# First- and second-order spin–orbit splitting with an averaged RECP

A relativistic effective core potential (RECP) assigns different radial potentials to the two total angular momenta $j=l\pm\tfrac12$ of a valence electron. The pair can be rewritten as one averaged potential plus a spin–orbit operator. We treat that operator as a perturbation and derive the two levels of the doublet, their splitting and their degeneracy-weighted mean through second order, together with the leading remainder.

## Premises and conventions

Hartree atomic units are used, so that energies are in units of $E_\mathrm{h}$, lengths in units of $a_0$, and the angular momenta $\mathbf l$ and $\mathbf s$ in units of $\hbar$. Radial functions $u(r)$ are $r$ times the radial part of the orbital. They are real, vanish at the origin and have the scalar product $\langle u|v\rangle=\int_0^\infty uv\,dr$. The derivation rests on three premises.

1. One valence electron moves outside a fixed, spherical, closed-shell core of net charge $Z$. The core and the relativistic effects are represented by a semilocal RECP, so that the two-component Hamiltonian is

$$
H=-\tfrac12\nabla^2-\frac Zr+\sum_l\sum_j U_{lj}(r)\,P_{lj}. \tag{1}
$$

The functions $U_{lj}$ are real and independent of energy. The operator $P_{lj}$ projects onto the spin-angular functions with quantum numbers $l$ and $j$.

2. The level under study has $l\ge1$. In the averaged potential defined below it is the lowest level of its $l$ channel, it is bound, and a gap separates it from the rest of the spectrum of that channel.

3. The difference between the two potentials of the channel is weak enough that the level stays isolated while the difference is switched on, and that its perturbation series converges for both values of $j$. The matrix elements that occur are finite.

Subscripts $+$ and $-$ stand for $j=l+\tfrac12$ and $j=l-\tfrac12$. The splitting is defined as $\Delta=E_+-E_-$, so it is positive when the level with the smaller $j$ lies lower.

## The averaged potential and the spin–orbit operator

Squaring $\mathbf j=\mathbf l+\mathbf s$ gives $\mathbf l\cdot\mathbf s=\tfrac12(\mathbf j^2-\mathbf l^2-\mathbf s^2)$. A spin-angular function $\Omega_{ljm}$ is therefore an eigenfunction of $\mathbf l\cdot\mathbf s$ with the eigenvalue $c_j=\tfrac12[j(j+1)-l(l+1)-\tfrac34]$. Inserting the two values of $j$ yields

$$
c_+=\frac l2,\qquad c_-=-\frac{l+1}{2}. \tag{2}
$$

The two multiplets contain $2l+2$ and $2l$ states. Their fractions of the $2(2l+1)$ states of the channel are

$$
g_+=\frac{l+1}{2l+1},\qquad g_-=\frac{l}{2l+1}. \tag{3}
$$

Let $P_l=P_{l+}+P_{l-}$ project onto the whole channel. Within the channel $\mathbf l\cdot\mathbf s$ has two distinct eigenvalues, so each projector is a linear function of it:

$$
P_{l+}=\frac{l+1+2\,\mathbf l\cdot\mathbf s}{2l+1}\,P_l,\qquad
P_{l-}=\frac{l-2\,\mathbf l\cdot\mathbf s}{2l+1}\,P_l. \tag{4}
$$

Indeed, the first fraction equals 1 at $\mathbf l\cdot\mathbf s=c_+$ and 0 at $\mathbf l\cdot\mathbf s=c_-$, and the second does the reverse. Substituting Eq. (4) into the RECP and collecting the terms with and without $\mathbf l\cdot\mathbf s$ gives

$$
U_{l+}P_{l+}+U_{l-}P_{l-}=\bar U(r)\,P_l+W(r)\,P_l\,\mathbf l\cdot\mathbf s, \tag{5}
$$

where

$$
\bar U=g_+U_{l+}+g_-U_{l-},\qquad W=\frac{2\,(U_{l+}-U_{l-})}{2l+1}. \tag{6}
$$

The function $\bar U$ is the averaged RECP of the channel, and $H_\mathrm{so}=W(r)P_l\,\mathbf l\cdot\mathbf s$ is its spin–orbit operator. The label $l$ on $\bar U$ and $W$ is suppressed because one channel is considered at a time. Equation (5) is an operator identity, and applying it to $\Omega_{ljm}$ returns the original potentials in the form

$$
U_{lj}=\bar U+c_jW. \tag{7}
$$

## Reduction to one radial problem

Without $H_\mathrm{so}$ the Hamiltonian does not act on spin, and the level under study is $2(2l+1)$-fold degenerate. The functions $r^{-1}u(r)\,\Omega_{ljm}$ are adapted to the perturbation: $W$ acts on the radius, while $P_l$ and $\mathbf l\cdot\mathbf s$ are diagonal in $l$, $j$ and $m$. Hence $H$ has no matrix elements between different sets $(l,j,m)$, and in each block the Schrödinger equation becomes

$$
(h_0+c\,W)\,u=E(c)\,u,\qquad
h_0=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr+\bar U, \tag{8}
$$

with $c=c_j$. Both members of the doublet are thus values of a single function, $E_j=E(c_j)$, and $c$ may be treated as a continuous parameter.

A bound level of Eq. (8) is nondegenerate. Two solutions with the same energy have a constant Wronskian, the Wronskian of bound solutions vanishes at infinity, and the solutions are therefore proportional. Nondegenerate perturbation theory consequently applies within each block.

We write $h_0u_n=E_nu_n$, with $n=0$ for the level under study, so that $E_0$ is the averaged-potential level. Integer subscripts on $E$ count radial states, and half-integer subscripts denote $j$. The $u_n$ form a complete orthonormal set, and every sum over $n$ includes an integral over the continuum. We abbreviate $W_{0n}=\langle u_0|W|u_n\rangle$ and $\langle X\rangle=\langle u_0|X|u_0\rangle$.

## The perturbation series

By premise 3 the solution can be expanded as

$$
u=u_0+c\,\chi_1+c^2\chi_2+\dots,\qquad
E(c)=E_0+c\,\varepsilon_1+c^2\varepsilon_2+c^3\varepsilon_3+\dots
$$

We fix the scale of $u$ by $\langle u_0|u\rangle=1$, which makes every $\chi_k$ orthogonal to $u_0$. With $A=h_0-E_0$, the coefficients of $c$, $c^2$ and $c^3$ in Eq. (8) give

$$
A\chi_1=(\varepsilon_1-W)\,u_0, \tag{9}
$$

$$
A\chi_2=(\varepsilon_1-W)\,\chi_1+\varepsilon_2u_0, \tag{10}
$$

$$
A\chi_3=(\varepsilon_1-W)\,\chi_2+\varepsilon_2\chi_1+\varepsilon_3u_0. \tag{11}
$$

Because $A$ is Hermitian and $Au_0=0$, the scalar product of each left side with $u_0$ vanishes. The right sides then yield

$$
\varepsilon_1=\langle W\rangle,\qquad
\varepsilon_2=\langle u_0|W|\chi_1\rangle,\qquad
\varepsilon_3=\langle u_0|W|\chi_2\rangle.
$$

The scalar product of Eq. (9) with $u_n$, $n\ne0$, is $(E_n-E_0)\langle u_n|\chi_1\rangle=-W_{0n}$. Completeness therefore gives

$$
\chi_1=-\sum_{n\ne0}\frac{W_{0n}}{E_n-E_0}\,u_n,
$$

and the second-order coefficient is $\varepsilon_2=-S$, with

$$
S=\sum_{n\ne0}\frac{|W_{0n}|^2}{E_n-E_0}
=-\langle u_0|W|\chi_1\rangle=\langle\chi_1|A|\chi_1\rangle. \tag{12}
$$

The last form follows from Eq. (9) and $\langle\chi_1|u_0\rangle=0$. The sum runs over the radial states of the same $l$. By premise 2 all its denominators are positive, so $S\ge0$. It vanishes when all $W_{0n}$ with $n\neq0$ vanish, that is, when $Wu_0$ is proportional to $u_0$, and it is positive otherwise.

The third-order coefficient, which gives the leading remainder, can also be expressed through $\chi_1$. Orthogonality allows $W$ to be replaced by $W-\varepsilon_1$ in $\varepsilon_3$. Equation (9) turns the result into $-\langle\chi_1|A|\chi_2\rangle$, and Eq. (10) then gives

$$
\varepsilon_3\equiv T=\langle\chi_1|\,W-\langle W\rangle\,|\chi_1\rangle. \tag{13}
$$

Setting $c=c_j$, we obtain the two levels:

$$
\boxed{E_j=E_0+c_j\langle W\rangle-c_j^2\,S+O(W^3)} \tag{14}
$$

The first omitted term is $c_j^3T$. The radial quantities $\langle W\rangle$, $S$ and $T$ are common to both levels, so the whole dependence on $j$ lies in the powers of $c_j$.

## Splitting and weighted mean

The splitting requires the differences of the powers of $c_\pm$. From Eq. (2), $c_+-c_-=(2l+1)/2$ and $c_++c_-=-\tfrac12$. Their product gives the difference of the squares, and the cubes follow directly:

$$
c_+^2-c_-^2=-\frac{2l+1}{4},\qquad
c_+^3-c_-^3=\frac{l^3+(l+1)^3}{8}=\frac{(2l+1)(l^2+l+1)}{8}.
$$

Subtracting the two levels of Eq. (14) therefore yields

$$
\boxed{\Delta=(2l+1)\left(\frac{\langle W\rangle}{2}+\frac S4\right)+O(W^3)} \tag{15}
$$

with the third-order term $(2l+1)(l^2+l+1)T/8$. By Eq. (6), the first-order part is $\langle U_{l+}-U_{l-}\rangle$, the difference of the two potentials averaged over the orbital of the averaged potential.

The weighted mean $\bar E=g_+E_++g_-E_-$ requires the weighted sums of the same powers. From Eqs. (2) and (3),

$$
\sum_jg_jc_j=\frac{(l+1)\,l-l\,(l+1)}{2(2l+1)}=0,
$$

$$
\sum_jg_jc_j^2=\frac{(l+1)\,l^2+l\,(l+1)^2}{4(2l+1)}=\frac{l(l+1)}{4},
$$

$$
\sum_jg_jc_j^3=\frac{(l+1)\,l^3-l\,(l+1)^3}{8(2l+1)}=-\frac{l(l+1)}{8}.
$$

The first-order shifts cancel in the mean, and

$$
\boxed{\bar E=E_0-\frac{l(l+1)}{4}\,S+O(W^3)} \tag{16}
$$

with the third-order term $-l(l+1)T/8$.

For $S>0$ the second-order term lowers both levels. It lowers the level $j=l-\tfrac12$ more, by the factor $(l+1)^2/l^2$, and so adds a positive amount to $\Delta$ for either sign of $W$. When $\langle W\rangle>0$, the splitting through second order is therefore larger than its first-order estimate. Eliminating $S$ between Eqs. (15) and (16) connects the two second-order effects:

$$
\bar E^{(2)}=-\frac{l(l+1)}{2l+1}\,\Delta^{(2)}. \tag{17}
$$

Averaging the potentials is thus a different operation from averaging the levels. Suppose that $\bar U$ is chosen to put $E_0$ at a prescribed mean, and $W$ to put the first-order splitting at a prescribed value. Through second order, the Hamiltonian (1) then has a mean that is too low by $l(l+1)S/4$ and a splitting that exceeds the prescribed value by $(2l+1)S/4$.

The sign of the shift of the mean holds beyond second order. Each $E_j$ is the lowest eigenvalue of its block, so the variational principle with the trial function $u_0$ gives $E_j\le E_0+c_j\langle W\rangle$. Multiplying by $g_j$ and summing removes the term in $\langle W\rangle$ and leaves $\bar E\le E_0$.

## The second-order term as radial relaxation

To first order the radial functions of the two levels are $u_0+c_j\chi_1$. Since $c_+$ and $c_-$ have opposite signs, they depart from $u_0$ in opposite directions. By the Hellmann–Feynman theorem, the expectation value of $W$ in the normalized eigenfunction of Eq. (8) is $dE/dc$, so that

$$
\langle W\rangle_j=\langle W\rangle-2c_jS+O(W^3). \tag{18}
$$

To this order the orbital with $j=l-\tfrac12$ changes shape so as to increase its expectation value of $W$, and the orbital with $j=l+\tfrac12$ so as to decrease it.

If both orbitals are restricted to the single radial function $u_0$, the sum in Eq. (12) is empty. Diagonalizing $H_\mathrm{so}$ among the $2(2l+1)$ states of the unperturbed level therefore gives the first-order result. Now admit one more radial function $\varphi$, orthogonal to $u_0$. The operator $h_0$ is diagonal in this pair, because $\langle\varphi|h_0|u_0\rangle=E_0\langle\varphi|u_0\rangle=0$, and the sum has the single term

$$
S[\varphi]=\frac{\langle\varphi|W|u_0\rangle^2}{\langle\varphi|A|\varphi\rangle}\le S. \tag{19}
$$

To prove the inequality, note that $A$ is positive on functions orthogonal to $u_0$ and so defines a scalar product there. Equation (9) gives $\langle\varphi|W|u_0\rangle=-\langle\varphi|A|\chi_1\rangle$. The Cauchy–Schwarz inequality bounds the square of this by $\langle\varphi|A|\varphi\rangle\langle\chi_1|A|\chi_1\rangle$, and the second factor is $S$. Equality holds for $\varphi\propto\chi_1$.

For a function of the form $f(r)u_0$, the equation $Au_0=0$ reduces the action of $A$ to

$$
A(fu_0)=-\tfrac12f''u_0-f'u_0'=-\frac{(u_0^2f')'}{2u_0}. \tag{20}
$$

Integration by parts gives $\langle fu_0|A|fu_0\rangle=\tfrac12\langle f'^2\rangle$, provided that $u_0^2ff'$ vanishes at both ends. The choice $\varphi=(r-\langle r\rangle)u_0$ in Eq. (19) then yields a bound that involves no excited state:

$$
S\ge S_r=2\left(\langle rW\rangle-\langle r\rangle\langle W\rangle\right)^2. \tag{21}
$$

## A model potential with closed-form levels

Take, in the channel under study,

$$
\bar U=\frac b{r^2},\qquad W=\frac w{r^2}, \tag{22}
$$

with constants $b$ and $w$. Both terms combine with the centrifugal potential into $\nu_c(\nu_c-1)/2r^2$, where

$$
\nu_c=\tfrac12+\sqrt{(l+\tfrac12)^2+2b+2cw}. \tag{23}
$$

We require $\nu_c>\tfrac32$ for $c_-\le c\le c_+$. Of the two behaviours $r^{\nu_c}$ and $r^{1-\nu_c}$ at the origin, the second is then not square integrable, and $W$ times the first is square integrable. Substitution into Eq. (8) verifies the solution

$$
u\propto r^{\nu_c}e^{-Zr/\nu_c},\qquad E(c)=-\frac{Z^2}{2\nu_c^2}. \tag{24}
$$

It has no node and is therefore the lowest state of the channel. Write $\nu$ for the value of $\nu_c$ at $c=0$. For complex $c$ with $|c|<c_\mathrm{max}=(\nu-\tfrac12)^2/2|w|$, the square root in Eq. (23) is analytic and has a positive real part. The series for $E(c)$ thus converges for both levels if $(l+1)/2<c_\mathrm{max}$.

**First order.** The density $u_0^2$ is proportional to $r^{2\nu}e^{-\kappa r}$ with $\kappa=2Z/\nu$. Its moments, and their derivatives with respect to the exponent $k$, are

$$
\langle r^k\rangle=\frac{\Gamma(2\nu+1+k)}{\Gamma(2\nu+1)\,\kappa^k},\qquad
\langle r^k\ln r\rangle=\langle r^k\rangle\left[\psi(2\nu+1+k)-\ln\kappa\right], \tag{25}
$$

where $\psi$ is the digamma function. Setting $k=1$ gives $\langle r\rangle=\nu(2\nu+1)/2Z$, and setting $k=-2$ gives

$$
\langle W\rangle=\frac{2Z^2w}{\nu^3(2\nu-1)}. \tag{26}
$$

**Second order.** We solve Eq. (9) directly, which accounts for the bound states and the continuum together. With $\chi_1=(f-\langle f\rangle)u_0$ and $u_0'/u_0=\nu/r-Z/\nu$, Eq. (20) turns it into

$$
\tfrac12f''+\left(\frac\nu r-\frac Z\nu\right)f'=\frac w{r^2}-\langle W\rangle.
$$

For $f=K(\ln r+Zr/\nu^2)$ the terms in $1/r$ cancel, and the left side equals $K[(2\nu-1)/2r^2-Z^2/\nu^3]$. The choice $K=2w/(2\nu-1)$ matches the term in $1/r^2$ and, by Eq. (26), the constant as well. Equation (12) now reads $S=\langle W\rangle\langle f\rangle-\langle Wf\rangle$. From Eq. (25) and the recurrence $\psi(x+1)=\psi(x)+1/x$,

$$
\langle W\ln r\rangle-\langle W\rangle\langle\ln r\rangle=-\langle W\rangle\left(\frac1{2\nu}+\frac1{2\nu-1}\right),
$$

$$
\langle Wr\rangle-\langle W\rangle\langle r\rangle=-\langle W\rangle\,\frac\nu Z.
$$

Combining the two parts of $f$ gives

$$
S=K\langle W\rangle\left(\frac3{2\nu}+\frac1{2\nu-1}\right)
=\frac{2Z^2w^2(8\nu-3)}{\nu^4(2\nu-1)^3}. \tag{27}
$$

The bound (21) becomes $S_r=2\nu^2\langle W\rangle^2/Z^2$, which is the fraction $(8\nu-4)/(8\nu-3)$ of $S$.

**Expansion of the closed form.** Equation (23) gives $d\nu_c/dc=2w/(2\nu_c-1)$. Differentiating Eq. (24) once and twice with this rule reproduces $E'(0)=\langle W\rangle$ and $E''(0)=-2S$ with the values (26) and (27). A third differentiation gives

$$
T=\frac{E'''(0)}{6}=\frac{8Z^2w^3(16\nu^2-11\nu+2)}{\nu^5(2\nu-1)^5}. \tag{28}
$$

## Numerical illustration: a model of the In 5p doublet

We model indium as one p electron outside a closed-shell In⁺ core that includes the 5s pair, so that $l$ = 1 and $Z$ = 1. The inner p shells belong to the core, and the nodeless function (24) represents the 5p orbital. For the potential (22) we take the assumed values $b$ = −0.5 and $w$ = 0.03, both in units of $E_\mathrm{h}a_0^2$. All the numbers below belong to this model and are not measured properties of indium.

For a p electron $c_{3/2}=\tfrac12$ and $c_{1/2}=-1$. Through second order, Eqs. (14)–(16) become

$$
E_{3/2}=E_0+\tfrac12\langle W\rangle-\tfrac14S,\qquad
E_{1/2}=E_0-\langle W\rangle-S,
$$

$$
\Delta=\tfrac32\langle W\rangle+\tfrac34S,\qquad
\bar E=E_0-\tfrac12S.
$$

Equation (23) gives $\nu$ = 1.618 for the averaged potential, 1.631 for $j=\tfrac32$ and 1.591 for $j=\tfrac12$. All three exceed $\tfrac32$, and $c_\mathrm{max}$ = 20.8 exceeds both $|c_j|$, so the conditions of the model are met. The averaged-potential level is $E_0$ = −5.197 eV. Equations (26)–(28) give $\langle W\rangle$ = 172.4 meV, $S$ = 6.36 meV and $T$ = 0.247 meV. The table compares the successive orders with the closed form (24), with all entries in meV.

| Treatment | $E_{3/2}-E_0$ | $E_{1/2}-E_0$ | $\Delta$ | $\bar E-E_0$ |
|---|---|---|---|---|
| First order | 86.183 | -172.367 | 258.550 | 0 |
| Through second order | 84.594 | -178.723 | 263.317 | -3.178 |
| Through third order | 84.625 | -178.970 | 263.596 | -3.240 |
| Closed form | 84.625 | -178.981 | 263.606 | -3.244 |

The second-order term widens the doublet by 4.77 meV, or 1.84% of the first-order splitting. It lowers the weighted mean by 3.18 meV, which is $\tfrac23$ of the widening, as Eq. (17) requires. Beyond second order there remain 0.29 meV in the splitting and −0.066 meV in the mean, and the third-order terms account for each remainder to within a tenth of its size.

How far does second order remain accurate as the spin–orbit operator grows stronger? The plot shows the departures from first order, $\Delta-\tfrac32\langle W\rangle$ for the splitting and $\bar E-E_0$ for the mean, as functions of $w$ at fixed $l$ = 1, $Z$ = 1 and $b$ = −0.5 $E_\mathrm{h}a_0^2$, over a range in which $\nu_c>\tfrac32$ for both levels. The second-order parabolas $\tfrac34S$ and $-\tfrac12S$ stay close to the closed form up to the marked value $w$ = 0.03 $E_\mathrm{h}a_0^2$, and beyond it they increasingly underestimate the widening of the doublet and, to a lesser degree, the lowering of its mean.

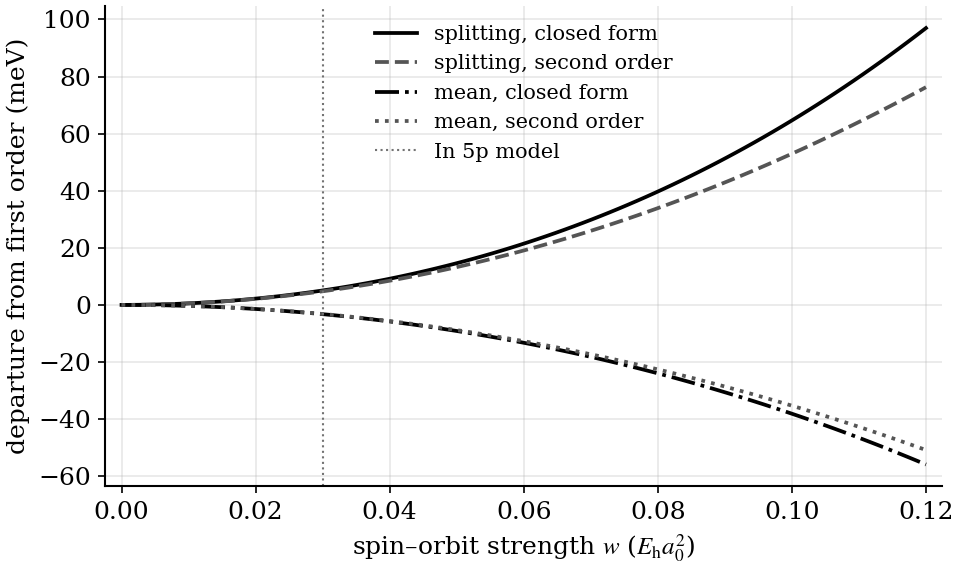

The mean radius shows the radial relaxation behind $S$. From 3.427 $a_0$ in the averaged potential it contracts to 3.326 $a_0$ for $5p_{1/2}$ and expands to 3.477 $a_0$ for $5p_{3/2}$. A basis holding $u_0$ alone gives the first row of the table. Adding the single function $(r-\langle r\rangle)u_0$ recovers 89.9% of $S$, and hence the same fraction of both the second-order widening and the second-order lowering of the mean.